\section{Adatom collection from a mask of finite width}

\subsection{Statement}

A surface carries long parallel mask stripes of width $w_m$ that alternate with openings of width $w_o$. Atoms of the growth-limiting species arrive at the same rate $F$ per unit area on mask and opening. On the mask an adatom migrates with surface diffusivity $D$ and desorbs after a mean lifetime $\tau$, which defines the diffusion length
\begin{equation}
L_m=\sqrt{D\tau}.
\label{eq:length}
\end{equation}
Each opening is perfectly absorbing: it incorporates every atom that lands on it and every adatom that reaches its edge. The enhancement $G$ is the growth rate averaged over the width of the opening, divided by the growth rate of an unmasked surface that receives the same $F$ and incorporates all of it. Then
\begin{equation}
G=1+\frac{2L_m}{w_o}\tanh\!\left(\frac{w_m}{2L_m}\right).
\label{eq:main}
\end{equation}

With the reduced half-width $u$ and the collection efficiency $\eta$,
\begin{equation}
u=\frac{w_m}{2L_m},\qquad \eta=\frac{\tanh u}{u},
\label{eq:eta}
\end{equation}
the same result reads
\begin{equation}
G=1+\eta\,\frac{w_m}{w_o}.
\label{eq:geff}
\end{equation}
Here $\eta$ is the fraction of the atoms landing on the mask that end in an opening, and $1-\eta$ is the fraction that desorbs.

For a narrow mask, $u\to0$, the efficiency tends to 1 and
\begin{equation}
G\to 1+\frac{w_m}{w_o}.
\label{eq:narrow}
\end{equation}
The opening then collects the supply of one full period $w_m+w_o$. At $w_m=L_m/10$ the efficiency is 0.999167, so 0.0833 \% of the atoms landing on the mask are lost.

\subsection{First derivation: steady-state surface diffusion}

The first route finds the adatom density on the mask and reads the supply to the opening from its slope at the edge.

\paragraph{Density.} Let $x$ run across one mask stripe, with $x=0$ at its centre and the edges at $x=\pm w_m/2$. The stripes are long and uniform, so the adatom density $n$ depends on $x$ alone. In the steady state, arrival, migration and desorption balance at every point:
\begin{equation}
D\,\frac{d^2n}{dx^2}-\frac{n}{\tau}+F=0 .
\label{eq:balance}
\end{equation}
Perfect absorption at the edges sets
\begin{equation}
n(\pm w_m/2)=0 .
\label{eq:bc}
\end{equation}

The constant $F\tau$ is a particular solution of (\ref{eq:balance}). The homogeneous equation is $L_m^2n''=n$, with solutions $\cosh(x/L_m)$ and $\sinh(x/L_m)$. The two edge conditions are equal, which removes the odd solution, so
\begin{equation}
n(x)=F\tau+A\cosh\frac{x}{L_m}.
\end{equation}
Condition (\ref{eq:bc}) gives $A=-F\tau/\cosh u$, hence
\begin{equation}
n(x)=F\tau\left[1-\frac{\cosh(x/L_m)}{\cosh u}\right].
\label{eq:profile}
\end{equation}

\paragraph{Edge flux.} The number of adatoms crossing the right-hand edge per unit time and unit stripe length is
\begin{equation}
J=-D\left.\frac{dn}{dx}\right|_{w_m/2}
=\frac{DF\tau}{L_m}\,\frac{\sinh u}{\cosh u}
=FL_m\tanh u ,
\label{eq:flux}
\end{equation}
where the last step uses $D\tau=L_m^2$. By symmetry the same number leaves through the left-hand edge.

\paragraph{Check by conservation.} The desorption rate from the stripe, again per unit length, is
\begin{equation}
\int_{-w_m/2}^{w_m/2}\frac{n}{\tau}\,dx
=Fw_m-2FL_m\tanh u .
\label{eq:loss}
\end{equation}
Added to the two edge fluxes, it returns the total arrival $Fw_m$.

\paragraph{Enhancement.} An opening has a mask stripe on each side and receives $J$ from each. Its total supply per unit length is
\begin{equation}
Fw_o+2FL_m\tanh u .
\end{equation}
An equal width of unmasked surface receives $Fw_o$. The volume of solid per incorporated atom is the same in both cases and cancels from the ratio. Division by $Fw_o$ gives (\ref{eq:main}).

\subsection{Second derivation: the fate of single atoms}

The second route uses neither a density nor a diffusion equation. It follows one adatom from site to site, finds the probability that it reaches an edge before it desorbs, and adds up the landing sites.

\paragraph{Hopping model.} Let the mask have sites at spacing $a$ across the stripe, with $w_m=Na$. Label a site by its distance $m$ from the centre in units of $a$. The edge sites are $m=\pm N/2$, and the $N-1$ sites between them belong to the mask. An adatom hops to the left at rate $\nu$, to the right at rate $\nu$, and desorbs at rate $1/\tau$. Hops along the stripe leave $m$ unchanged and need no count.

Without desorption, the mean square displacement across the stripe grows as $2\nu a^2t$ on an unbounded row of sites. Since it equals $2Dt$, the diffusivity is $D=\nu a^2$. The probability that the next event is a hop across the stripe and not desorption is
\begin{equation}
s=\frac{2\nu}{2\nu+1/\tau},
\qquad
\frac1s=1+\frac{1}{2\nu\tau}=1+\frac{a^2}{2L_m^2}.
\label{eq:s}
\end{equation}

\paragraph{Capture probability.} Consider first a walk $X_0,X_1,X_2,\dots$ without desorption that starts at $X_0=m$. Let $T$ be the number of hops it needs to reach either edge. With desorption restored, the atom is captured if each of these $T$ events is a hop. The choice between hop and desorption is independent of the direction of the hop, so the capture probability is the mean
\begin{equation}
p_m=\langle s^{T}\rangle .
\label{eq:pdef}
\end{equation}

Define $\kappa>0$ by $s\cosh\kappa=1$ and form the quantity
\begin{equation}
M_k=s^k\cosh(\kappa X_k).
\end{equation}
The next hop leads to $X_k+1$ or $X_k-1$ with equal probability. The identity
\begin{equation}
\tfrac12\left[\cosh\kappa(X+1)+\cosh\kappa(X-1)\right]=\cosh\kappa\,\cosh\kappa X
\label{eq:addition}
\end{equation}
shows that the mean of $M_{k+1}$ at given $X_k$ is $s^{k+1}\cosh\kappa\,\cosh(\kappa X_k)=M_k$. Thus $M_k$ is a martingale: its expected next value equals its present value.

The optional stopping theorem carries this equality to the random time $T$ if $M_k$ stays bounded up to $T$ and $T$ is finite with probability 1. Both conditions hold. Up to $T$ the quantity lies between 0 and $\cosh(\kappa N/2)$. From any mask site, a run of $N$ hops to the right would pass an edge and has probability $2^{-N}$, so the probability of remaining between the edges through $k$ successive blocks of $N$ hops is at most $(1-2^{-N})^k$, which tends to zero.

At time $T$ the walk stands at one of the edges, where $\cosh(\kappa X_T)=\cosh(\kappa N/2)$. Equating the initial value of $M_k$ to its mean at $T$ gives
\begin{equation}
\cosh(\kappa m)=\langle s^{T}\rangle\cosh\frac{\kappa N}{2},
\qquad
p_m=\frac{\cosh(\kappa m)}{\cosh(\kappa N/2)} .
\label{eq:pm}
\end{equation}

\paragraph{Sum over landing sites.} Each mask site collects the atoms that land in its cell of width $a$. The $N-1$ cells cover the mask except for a half cell at each edge. Atoms landing in a half cell are assigned to the edge site and are captured with probability 1. The two half cells together contribute one cell. The number captured per unit time and unit length from one stripe is therefore
\begin{equation}
C_a=Fa\left[1+\sum_{m=-(N/2-1)}^{N/2-1}p_m\right].
\label{eq:csum}
\end{equation}
The sum telescopes, because
\begin{equation}
2\sinh\frac{\kappa}{2}\,\cosh(\kappa m)
=\sinh\kappa\!\left(m+\tfrac12\right)-\sinh\kappa\!\left(m-\tfrac12\right).
\end{equation}
It follows that
\begin{equation}
\sum_m p_m=\frac{\sinh[\kappa(N-1)/2]}{\sinh(\kappa/2)\cosh(\kappa N/2)}
=\coth\frac{\kappa}{2}\,\tanh\frac{\kappa N}{2}-1 ,
\label{eq:telescoped}
\end{equation}
where the second form expands the hyperbolic sine of the difference $\kappa N/2-\kappa/2$. The terms $\pm1$ cancel in (\ref{eq:csum}):
\begin{equation}
C_a=Fa\,\coth\frac{\kappa}{2}\,\tanh\frac{\kappa N}{2}.
\label{eq:ca}
\end{equation}

\paragraph{Continuum limit.} From $\cosh\kappa=1/s$ and (\ref{eq:s}),
\begin{equation}
2\sinh^2\frac{\kappa}{2}=\cosh\kappa-1=\frac{a^2}{2L_m^2},
\qquad
\sinh\frac{\kappa}{2}=\frac{a}{2L_m}.
\label{eq:kappa}
\end{equation}
With $N=w_m/a$, equation (\ref{eq:ca}) becomes
\begin{equation}
C_a=2FL_m\sqrt{1+\frac{a^2}{4L_m^2}}\;
\tanh\!\left[\frac{w_m}{a}\,\mathrm{arsinh}\frac{a}{2L_m}\right].
\label{eq:cfinite}
\end{equation}
Now let $a\to0$ at fixed $w_m$ and $L_m$. The square root tends to 1. Since $\mathrm{arsinh}(z)/z\to1$ as $z\to0$, the argument of the hyperbolic tangent tends to $w_m/(2L_m)$. Hence
\begin{equation}
C_a\to C=2FL_m\tanh\frac{w_m}{2L_m}.
\label{eq:c}
\end{equation}

\paragraph{Enhancement.} Landing is uniform and the walk is symmetric, so half of $C$ goes to each edge. An opening receives one half from the stripe on its left and one half from the stripe on its right, in total $C$. Its direct supply is $Fw_o$. The ratio $(Fw_o+C)/(Fw_o)$ is again (\ref{eq:main}).

\subsection{The narrow-mask regime}

\paragraph{Bounds on the loss.} For $u>0$ the derivative of $\tanh u$ is $1-\tanh^2u<1$, so $\tanh u<u$. Inserting this bound into the derivative gives $1-\tanh^2u>1-u^2$, and integration from 0 yields $\tanh u>u-u^3/3$. For $u<1$ the right-hand side is positive and can be squared. Then
\begin{equation}
1-\tanh^2u<1-\left(u-\frac{u^3}{3}\right)^2<1-u^2+\frac{2u^4}{3}.
\end{equation}
A second integration and division by $u$ enclose the lost fraction:
\begin{equation}
\frac{u^2}{3}-\frac{2u^4}{15}<1-\eta<\frac{u^2}{3}=\frac{w_m^2}{12L_m^2}.
\label{eq:bounds}
\end{equation}
At $w_m=L_m/10$, where $u=1/20$, the upper bound is 0.08333 \% and the loss itself is 0.08325 \%.

\paragraph{Density on the mask.} The density (\ref{eq:profile}) is largest at the centre, where it is $F\tau(1-1/\cosh u)$. At $u=1/20$ this is 0.125 \% of the value $F\tau$ that a mask without openings would hold. Expansion of (\ref{eq:profile}) to leading order in $w_m/L_m$ gives
\begin{equation}
n(x)\simeq\frac{F}{2D}\left(\frac{w_m^2}{4}-x^2\right).
\end{equation}
The lifetime has dropped out. The slope at each edge gives a flux $Fw_m/2$, which is the arrival on half a stripe.

\paragraph{Worked model.} Take a model stripe pattern with an assumed diffusion length of 2000 nm and an assumed opening width of 400 nm. The condition $w_m=L_m/10$ sets the mask width to 200 nm. Equation (\ref{eq:main}) gives $G=$ 1.49958, and complete collection (\ref{eq:narrow}) gives 1.50000. The table repeats the calculation for half and for twice the opening width at the same mask.

\begin{center}
\begin{tabular}{ccc}
$w_o$ (nm) & $G$ from (\ref{eq:main}) & $1+w_m/w_o$\\
\hline
200 & 1.99917 & 2.00000\\
400 & 1.49958 & 1.50000\\
800 & 1.24979 & 1.25000
\end{tabular}
\end{center}

\paragraph{Sensitivity to the diffusion length.} At fixed widths, the logarithmic derivative of the excess $G-1$ is
\begin{equation}
S=\frac{d\ln(G-1)}{d\ln L_m}
=1-\frac{u}{\sinh u\,\cosh u}
=1-\frac{2u}{\sinh 2u}.
\label{eq:sens}
\end{equation}
Its leading term for small $u$ is $2u^2/3$. At $u=1/20$ it equals 0.166 \%. To first order, a fractional error in a measured $G-1$ is therefore multiplied by $1/S=$ 601 when $L_m$ is inferred from it. Doubling $L_m$ in the worked model, with both widths fixed, moves $G$ from 1.49958 to 1.49990. In this regime the ratio $w_m/w_o$ sets the enhancement, and a measured enhancement constrains $L_m$ weakly.

The full result (\ref{eq:main}) is compared with complete collection (\ref{eq:narrow}) in the figure, as a function of $w_m/L_m$ at the fixed values $L_m=$ 2000 nm and $w_o=$ 400 nm. The two agree for narrow masks and separate as the mask widens, where the full result levels off towards $1+2L_m/w_o=$ 11. This limit meets the line of complete collection at $w_m=2L_m$.

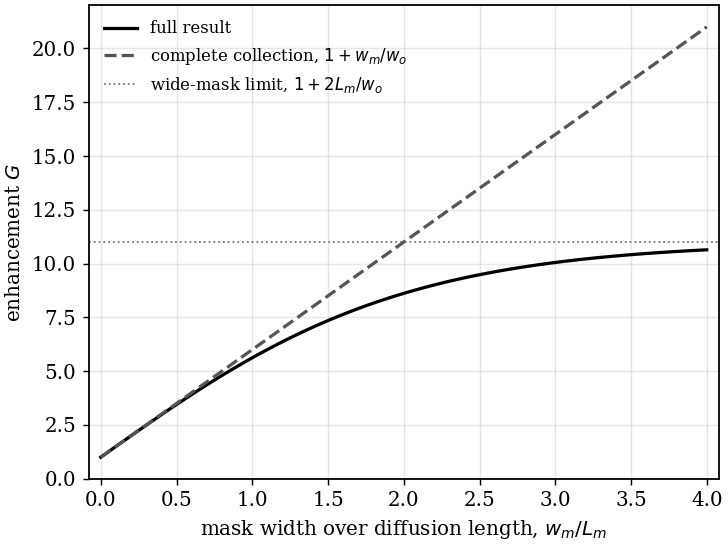

\subsection{What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item $F$ is fixed, uniform and equal on mask and opening. Any return of desorbed atoms through the gas is already contained in $F$.
\item Adatoms on the mask do not interact, and they neither nucleate nor react there. Their diffusivity and lifetime are constant across the stripe.
\item An adatom that reaches an edge is incorporated in the adjoining opening. There is no edge barrier and no return to the mask.
\item All stripes have width $w_m$, and each opening lies between two of them. The widths stay constant during growth.
\end{itemize}

\paragraph{The diffusion route.} It assumes a steady state, a continuous density and a flux proportional to the density gradient. Perfect absorption enters as zero density at the edge. In return it gives the density profile (\ref{eq:profile}).

\paragraph{The single-atom route.} It assumes independent hops between neighbouring sites, equal rates to left and right, and a desorption probability that does not depend on the atom's past. Perfect absorption enters as the end of the walk. The capture probability requires no steady state; constant arrival and a steady state convert it into a capture rate. The limit $a\to0$ is taken at the end, so the route also gives the finite-spacing result (\ref{eq:cfinite}).

\paragraph{Relaxing the equal supply.} In both routes the number collected from the mask is proportional to the arrival rate on the mask. If that rate is $F_m$ and the rate on the opening is $F_o$, with the unmasked reference also receiving $F_o$, the same steps give
\begin{equation}
G=1+\frac{F_m}{F_o}\,\frac{2L_m}{w_o}\tanh\frac{w_m}{2L_m}.
\end{equation}
Equal impingement, $F_m=F_o$, restores (\ref{eq:main}).